Question: N₂ with GBC on and off: which way does B move?

In MP2-F12 theory I look at the diagonal B element of one σg pair ii of N₂,

B = ⟨ii| f Q F Q f |ii⟩, with F = F₁ + F₂ and f = f₁₂.

"GBC on" means that the occupied–CABS Fock elements F_mx are set to zero in the projector terms, while ⟨fFf⟩ keeps the full Fock operator. Can one predict the sign and size of the change in B if I

1. switch GBC on,
2. halve F_mx and then switch GBC on,
3. replace a σg CABS function by a σu one,
4. leave GBC off, but delete the integrals with two CABS indices from the F_mx terms,
5. delete them from the exchange term fKf as well?

Answer

Conventions. Orbitals are real. O, V and C project on occupied, virtual and CABS orbitals, P = O + V, and P + C = 1 in the RI space, which is assumed to resolve all operator products below. Hartree–Fock in the orbital basis gives F_ia = 0. The geminal is f = −N exp(−γr₁₂) with N, γ > 0 and its fixed amplitude included. Write g_rs = ⟨rs|f|ii⟩.

Where the terms sit

The projector is Q = (1−O₁)(1−O₂) − V₁V₂ = 1 − Π, with

Π = P₁P₂ + O₁C₂ + C₁O₂.

In the RI space Q becomes Q′ = V₁C₂ + C₁V₂ + C₁C₂. Splitting F into its four blocks gives

B = ⟨fFf⟩ − ⟨fΠFΠf⟩ − [⟨fΠFQ′f⟩ + h.c.].

F changes one index at a time. The steps from Π to Q′ are therefore ab → ax through F_bx, mb → xb through F_mx, and my → xy through F_mx. The last step alone brings a double-CABS integral g_xy into the projector terms.

For the first term, let F = T + U − K, with U local and K exchange. Since U commutes with f,

fFf = ½[f²(F+K) + (F+K)f²] + ½[f,[T,f]] − fKf.

The f² terms need one sum over RI orbitals and the double commutator needs none. So g_xy enters here through fKf.

Prediction by reasoning

Q′ contains no occupied orbital, so the full B does not depend on F_mx: its contributions to ⟨fFf⟩ and to the projector terms cancel. Deleting F_mx everywhere would change nothing. GBC deletes it on one side and leaves the other side uncancelled.

Take one occupied orbital i, one virtual a and one CABS function x. Then

B(off) = 2(F_aa + F_xx)g_ax² + 2F_xx g_xx² + 4F_ax g_ax g_xx,

ΔB(GBC) = B(on) − B(off) = 4F_ix (g_ii g_ix + g_ia g_ax + g_ix g_xx).

The Fourier transform of exp(−γr) is 8πγ/(γ²+k²)² > 0, so g_ii and g_xx are negative. The first and third terms thus share the sign opposite to that of F_ix g_ix. If F_ix g_ix > 0 and the middle term is smaller than their sum, then:

1. GBC lowers B.
2. Half the F_ix gives half the shift, and B(off) stays put.
3. With i and a gerade and x ungerade, inversion symmetry makes F_ix zero. The shift vanishes.
4. Deleting g_xx from the F_ix terms leaves the third part of the GBC shift, 4F_ix g_ix g_xx. B falls.
5. Deleting g_xx from −fKf adds 2K_xx g_xx² + 4K_ix g_ix g_xx + 4K_ax g_ax g_xx. The first term is not negative, because K is a positive semidefinite operator. If it outweighs the other two and the shift of case 4 together, B rises.

Calculation

The following numbers belong to a three-orbital model of such a pair, not to N₂ itself. All parameters are assumed; energies are in hartree (Eh).

F_ii = −0.6, F_aa = 0.8, F_xx = 3.0, F_ax = 0.3, F_ix = 0.02
K_xx = 0.2, K_ix = 0.05, K_ax = 0.05
g_ii = −0.3, g_aa = −0.05, g_xx = −0.03
g_ia = 0.03, g_ix = 0.02, g_ax = 0.01

With GBC off, B = 5.80 mEh. The changes are:

1. GBC on: ΔB = −0.504 mEh, or −8.69 % of B(off).
2. F_ix halved, then GBC on: ΔB = −0.252 mEh.
3. σu function with the same F_xx and g_xx: g_ax and F_ax vanish too, and B = 2F_xx g_xx² = 5.40 mEh with GBC on or off.
4. g_xx deleted from the F_ix terms, GBC off: ΔB = −0.0480 mEh, which is 9.52 % of the shift in case 1.
5. g_xx deleted from fKf as well: the exchange part gives 0.180 mEh, and the total is ΔB = 0.132 mEh.

So cases 1, 2 and 4 lower B, case 3 removes the GBC shift, and case 5 reverses the sign of case 4.

Switching GBC on lowers B much more steeply with growing F_ix than deleting g_xx from the F_ix terms does, whereas deleting g_xx from fKf as well keeps ΔB positive over the whole range shown. The plot gives these three changes against F_ix, with all other model parameters held at the values above. The vertical lines mark the model's F_ix and half of it, where the GBC shift is also halved.

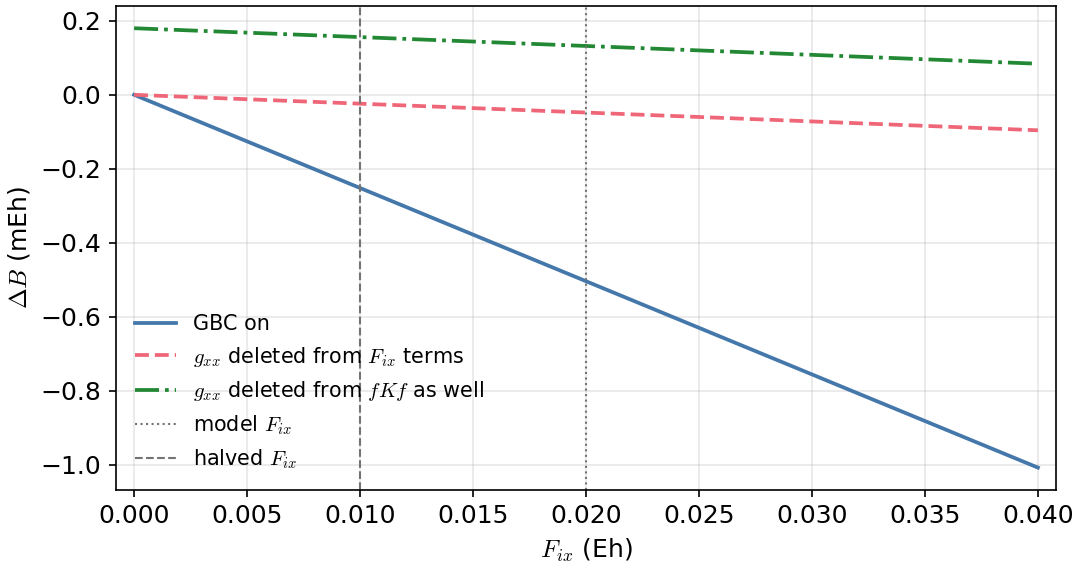

What this does to the energy

B enters the Hylleraas pair functional additively. With all amplitudes and the other intermediates held fixed, each ΔB is also the change in the pair energy. In this model GBC makes the pair energy more negative by 0.504 mEh, while the hybrid treatment of case 5 makes it less negative by 0.132 mEh.